Dear colleague,

During sputtering, an element can be enriched in the outermost atomic layer of an alloy and depleted in the layer just below. Two conditions fix both compositions: conservation of atoms sets the first layer, and segregation equilibrium then sets the second. I derive both, then work out how fast the exchange between the layers must be, how the steady state is reached, and what a measurement that samples both layers reads.

## 1. Premises and conventions

The alloy contains A and B, with A the segregating element. Layer 1 is the outermost atomic layer, layer 2 lies beneath it, and the count starts afresh from the surface as it recedes. I write $x_1$, $x_2$ and $x_b$ for the atomic fractions of A in layer 1, layer 2 and the bulk. The fractions of B are $1-x_1$, $1-x_2$ and $1-x_b$, and $0<x_b<1$. The ratios of A to B are

$$r_i=\frac{x_i}{1-x_i},\qquad x_i=\frac{r_i}{1+r_i},\qquad i=1,2,b .$$

The premises are these.

1. Every sputtered atom comes from layer 1. The mean numbers of A and B atoms ejected per ion are $Y_A=y_Ax_1$ and $Y_B=y_B(1-x_1)$. The positive constants $y_A$ and $y_B$ are thus yields per unit first-layer fraction.
2. Each layer has the same number of sites, all occupied by A or B. Projectiles take up no sites, and sputtered atoms do not return.
3. The fractions are averages over the bombarded area. A site vacated by sputtering is refilled from below, so the layers stay full.
4. Layers 1 and 2 exchange atoms fast enough to be in mutual equilibrium at temperature $T$. Section 5 relaxes this premise.
5. Within these two layers the atoms mix at random. Moving an A atom from layer 2 to layer 1, in exchange for a B atom, lowers the energy by a constant $E$. Configurational entropy is the sole entropy that changes.

With this sign convention, $E>0$ means that A prefers the first layer.

## 2. The segregation constant

Consider the two layers as a closed system for a moment, with $N$ sites each and a fixed sum $s=x_1+x_2$, where $0<s<2$. Each A atom moved up by an exchange contributes $-E$ to the energy. By Stirling's formula for large $N$, random mixing gives the free energy per site of one layer, up to a constant, as

$$f=-Ex_1+k_BT\sum_{i=1,2}\left[x_i\ln x_i+(1-x_i)\ln(1-x_i)\right].$$

Since $x_2=s-x_1$, we have $dx_2/dx_1=-1$. The derivative of $x\ln x+(1-x)\ln(1-x)$ is $\ln[x/(1-x)]$, so

$$\frac{df}{dx_1}=-E+k_BT\,(\ln r_1-\ln r_2).$$

The second derivative is

$$\frac{d^2f}{dx_1^2}=k_BT\left[\frac{1}{x_1(1-x_1)}+\frac{1}{x_2(1-x_2)}\right]>0 .$$

At the lower end of the allowed range of $x_1$ the slope tends to $-\infty$, and at the upper end to $+\infty$. There is therefore one stationary point, and it is the minimum. Setting the slope to zero gives

$$r_1=K\,r_2,\qquad K=e^{E/k_BT}. \tag{1}$$

The sum $s$ has dropped out. Relation (1) therefore continues to hold when sputtering and refilling change $s$, provided that exchange restores equilibrium as fast as premise 4 demands.

## 3. Conservation fixes the first layer

Let $J$ be the ion flux, $n$ the atomic density of the bulk and $v$ the speed at which the surface recedes. Take a control volume that moves with the surface. It reaches down to a plane where the composition is that of the bulk and no diffusion flux remains.

In the moving frame, bulk material enters through this plane. It brings in $nvx_b$ atoms of A and $nv(1-x_b)$ atoms of B per unit area and time. Sputtering removes $Jy_Ax_1$ and $Jy_B(1-x_1)$. At steady state the content of the control volume is constant, so the balance must close for each element:

$$Jy_Ax_1=nvx_b,\qquad Jy_B(1-x_1)=nv(1-x_b). \tag{2}$$

Dividing the first equation by the second removes $J$, $n$ and $v$:

$$\frac{y_A}{y_B}\,r_1=r_b
\quad\Longrightarrow\quad
r_1=r_b\,\frac{y_B}{y_A}. \tag{3}$$

The left-hand equation says that the sputtered flux has the bulk composition. The right-hand one says that the element with the smaller $y$ is enriched in layer 1, by just enough to make up for its lower yield.

Neither equation contains $K$. Segregation does not alter the steady composition of the first layer, and the steady sputtered flux carries no information about $E$.

The total yield follows as well. Adding the two equations (2) gives $nv/J=Y_A+Y_B=Y$. Hence $x_1=Yx_b/y_A$ and $1-x_1=Y(1-x_b)/y_B$. These two fractions sum to one, so

$$Y=\left[\frac{x_b}{y_A}+\frac{1-x_b}{y_B}\right]^{-1}. \tag{4}$$

This too is independent of $K$.

## 4. Equilibrium fixes the second layer

Insert (3) into (1) and solve for $r_2$:

$$\boxed{\;\frac{x_2}{1-x_2}=\frac{x_b}{1-x_b}\,\frac{y_B}{y_A}\,\frac1K
=\frac{x_b}{1-x_b}\,\frac{y_B}{y_A}\,e^{-E/k_BT}\;} \tag{5}$$

This is the subsurface depletion. Conservation holds $r_1$ fixed, so a stronger preference of A for the first layer cannot raise $x_1$. The ratio $r_1/r_2=K$ must then be achieved by lowering $x_2$.

Since $x=r/(1+r)$ increases with $r$, the comparisons between layers follow directly:

- $x_2<x_1$ if and only if $K>1$.
- $x_2<x_b$ if and only if $K>y_B/y_A$.
- $x_1>x_b$ if and only if $y_B>y_A$.

If $1<y_B/y_A<K$, all three inequalities hold. The first layer is then richer in A than the bulk, and the second is poorer.

With $y_A$, $y_B$ and $E$ independent of temperature, differentiating the logarithm of (5) gives

$$\frac{d\ln r_2}{dT}=\frac{E}{k_BT^2}.$$

For $E>0$, heating weakens the depletion as long as the layers remain in equilibrium.

## 5. How fast must the exchange be?

Sputtering continually draws atoms through layer 2, so a steady state with $x_2\neq x_b$ requires a net exchange current. To find its size, I replace premise 4 by an explicit exchange rate and assume that layer 3 keeps the bulk composition.

Count rates per ion and per surface site. Let $\kappa$ be the rate at which a vertical pair with A above B changes places. Detailed balance with (1) then requires the rate $K\kappa$ for a pair with B above A. If a pair exchanges at $\nu$ per unit time and $j$ ions arrive per site and unit time, then $\kappa=\nu/j$.

With random occupation of the two layers, the net upward exchange of A is

$$I=\kappa\left[Kx_2(1-x_1)-x_1(1-x_2)\right].$$

It vanishes when $r_1=Kr_2$, as it should.

Each ion removes $Y$ atoms from layer 1. Refilling therefore carries $Y$ atoms from layer 2 into layer 1, of which $Yx_2$ are A. It also carries $Y$ atoms from layer 3 into layer 2, of which $Yx_b$ are A. The steady balances of A are

$$\text{layer 1:}\quad 0=Yx_2-y_Ax_1+I,$$

$$\text{layer 2:}\quad 0=Yx_b-Yx_2-I.$$

Their sum is $y_Ax_1=Yx_b$, so equations (3) and (4) hold for every value of $\kappa$. With $x_1$ known, the balance of layer 2 is linear in $x_2$. Define

$$D(x_1)=x_1+K(1-x_1).$$

Collecting terms gives $Yx_b+\kappa x_1=x_2\,[Y+\kappa D(x_1)]$, and therefore

$$x_2=\frac{Yx_b+\kappa x_1}{Y+\kappa D(x_1)}. \tag{6}$$

The two limits are clear:

- For $\kappa\to0$, $x_2\to x_b$. Without exchange, layer 2 is simply bulk material on its way up.
- For $\kappa\to\infty$, $x_2\to x_1/D(x_1)$. This is equation (1) solved for $x_2$, and so it is result (5).

Call the second limit $x_2^{\rm eq}$. Subtracting it from (6) gives

$$x_2-x_2^{\rm eq}=\frac{Y}{Y+\kappa D(x_1)}\,(x_b-x_2^{\rm eq}).$$

Suppose layer 2 is depleted, $x_2^{\rm eq}<x_b$, and you accept a relative excess $\delta$ over the equilibrium value, so that $x_2=(1+\delta)x_2^{\rm eq}$. The exchange rate at which this excess occurs is

$$\kappa_\delta=\frac{Y}{D(x_1)}\left[\frac{x_b-x_2^{\rm eq}}{\delta\,x_2^{\rm eq}}-1\right], \tag{7}$$

provided the bracket is positive. A faster exchange brings $x_2$ closer to equilibrium. Since $\kappa=\nu/j$, you can test the premise by lowering the ion flux at fixed temperature. If $\nu$ does not depend on the flux, $\kappa$ rises and $x_2$ moves towards (5).

## 6. How the steady state is reached

I now restore premise 4 and keep the assumption that layer 3 has the bulk composition. Let $\varphi$ be the fluence in ions per surface site. An asterisk marks steady values.

During the transient, the A content of the two layers changes by what enters from below minus what is sputtered:

$$\frac{d(x_1+x_2)}{d\varphi}=x_b\left[y_Ax_1+y_B(1-x_1)\right]-y_Ax_1. \tag{8}$$

The right-hand side is linear in $x_1$. With $M=x_by_B+(1-x_b)y_A$ it becomes

$$x_by_B-Mx_1=-M(x_1-x_1^*),\qquad x_1^*=\frac{x_by_B}{M},$$

and this $x_1^*$ has the ratio $r_1$ of equation (3).

Equilibrium ties the second layer to the first through $x_2=x_1/D(x_1)$. Since $D'=1-K$, the quotient rule gives

$$\frac{dx_2}{dx_1}=\frac{D-x_1(1-K)}{D^2}=\frac{K}{D(x_1)^2}.$$

Equation (8) then reads

$$\frac{dx_1}{d\varphi}=-\frac{M\,(x_1-x_1^*)}{1+K/D(x_1)^2}. \tag{9}$$

The denominator is positive, so $x_1$ moves monotonically towards $x_1^*$ from either side. Moreover, $D$ varies linearly from $K$ at $x_1=0$ to 1 at $x_1=1$. Hence $K/D^2$ lies between $1/K$ and $K$, and the distance from the steady state shrinks at least as fast as $\exp[-M\varphi/(1+K_>)]$, where $K_>$ is the larger of $K$ and $1/K$. The steady state is thus reached from every starting composition.

Close to it, the decay is exponential with the characteristic fluence

$$\varphi_r=\frac{1+K/D(x_1^*)^2}{M}. \tag{10}$$

For a larger departure, separate the variables in (9). The fluence that reduces $x_1-x_1^*$ from its starting value to a fraction $q$ of it is

$$\varphi_q=\frac1M\int_{x_1^*+q(x_1^0-x_1^*)}^{x_1^0}\frac{1+K/D(x)^2}{x-x_1^*}\,dx, \tag{11}$$

where $x_1^0$ is the starting value and $x_1^0>x_1^*$.

A natural start is an annealed surface whose second layer has the bulk composition. Then $x_2^0=x_b$ and $r_1^0=Kr_b$. Integrating (8) over the whole transient gives the number of A atoms per site sputtered in excess of the bulk share:

$$X=\int_0^\infty\left(y_Ax_1-x_bY\right)d\varphi=x_1^0+x_b-x_1^*-x_2^*, \tag{12}$$

with $Y=y_Ax_1+y_B(1-x_1)$ at each fluence. The transient flux therefore does carry information about $K$, through $x_1^0$ and $x_2^*$, although the steady flux carries none.

## 7. What a two-layer measurement reads

Suppose your composition signal is linear and takes a share $w$ from layer 1 and $1-w$ from layer 2, with $0<w<1$. The apparent fraction of A is

$$S=wx_1+(1-w)x_2. \tag{13}$$

The difference from the true first-layer fraction is $x_1-S=(1-w)(x_1-x_2)$. For $K>1$ the signal therefore understates the A content of layer 1. If $S$ were read as the first-layer composition and inserted into (3), the inferred ratio $y_A/y_B=r_b/r_1$ would come out too large, because too small an $r_1$ stands in the denominator.

If the yields are known independently, (3) gives $x_1$ and (13) gives $x_2=(S-wx_1)/(1-w)$. The segregation constant then follows as $K=r_1/r_2$.

## 8. Numerical illustration: a copper-rich Al–Cu film

Let A be Al and B be Cu, in a model film with a bulk Al fraction of 0.1. The temperature is 400 K and the segregation energy is 0.1 eV. I assume that its sign favours Al in the first layer. The yields per unit first-layer fraction are assumed to be $y_{\rm Al}=$ 1.6 and $y_{\rm Cu}=$ 2.4 atoms per ion. The results below belong to this model.

**Segregation constant.** Equation (1) gives $K=$ 18.2.

**First layer.** The bulk ratio is $r_b=$ 0.111. Equation (3) gives $r_1=$ 0.167, or an Al fraction $x_1=$ 0.143. The total yield from (4) is 2.29 atoms per ion.

**Second layer.** Equation (5) gives $r_2=$ 0.00916, or an Al fraction $x_2=$ 0.00908. The bulk fraction is 11.0 times as large. The first layer is richer in Al than the bulk, while the second is poorer.

**Exchange rate.** For $x_2$ to exceed its equilibrium value by the fraction $\delta=$ 0.1, equation (7) gives $\kappa_\delta=$ 14.4 per ion and site. The equilibrium result at this tolerance requires an exchange at least this fast.

**Transient.** An annealed surface above a second layer of bulk composition starts with $x_1^0=$ 0.669. Bombardment lowers this to the steady value above. By (11), a fluence of 1.56 ions per site reduces the difference to the fraction 0.1 of its initial value. The final exponential approach has $\varphi_r=$ 0.639 ions per site. Over the whole transient, (12) gives 0.617 Al atoms per site sputtered in excess of the bulk share.

**Signal.** With an assumed first-layer share $w=$ 0.4, the apparent Al fraction is $S=$ 0.0626. This lies below the bulk fraction, although the first layer itself lies above it. With this share $w$, the signal reports Al depletion at a surface whose outermost layer is enriched in Al.

The plot below shows the steady Al fractions of both layers and the signal against the segregation energy $E$, at 400 K and with the bulk composition, the yields and $w=$ 0.4 held fixed. The first layer keeps the same composition throughout, richer in Al than the bulk. The second layer loses Al as $E$ grows, and it pulls the signal below the bulk fraction.

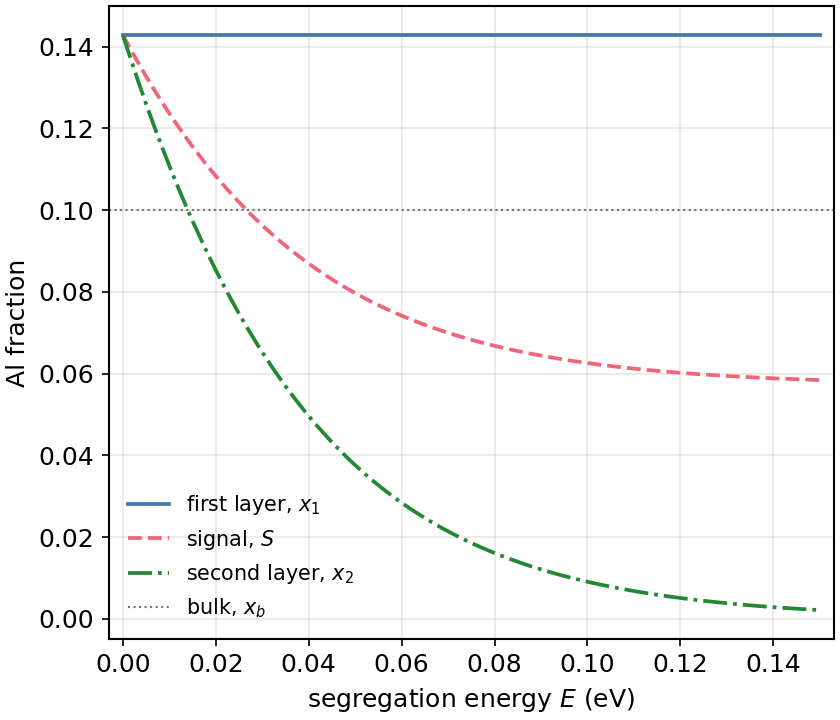

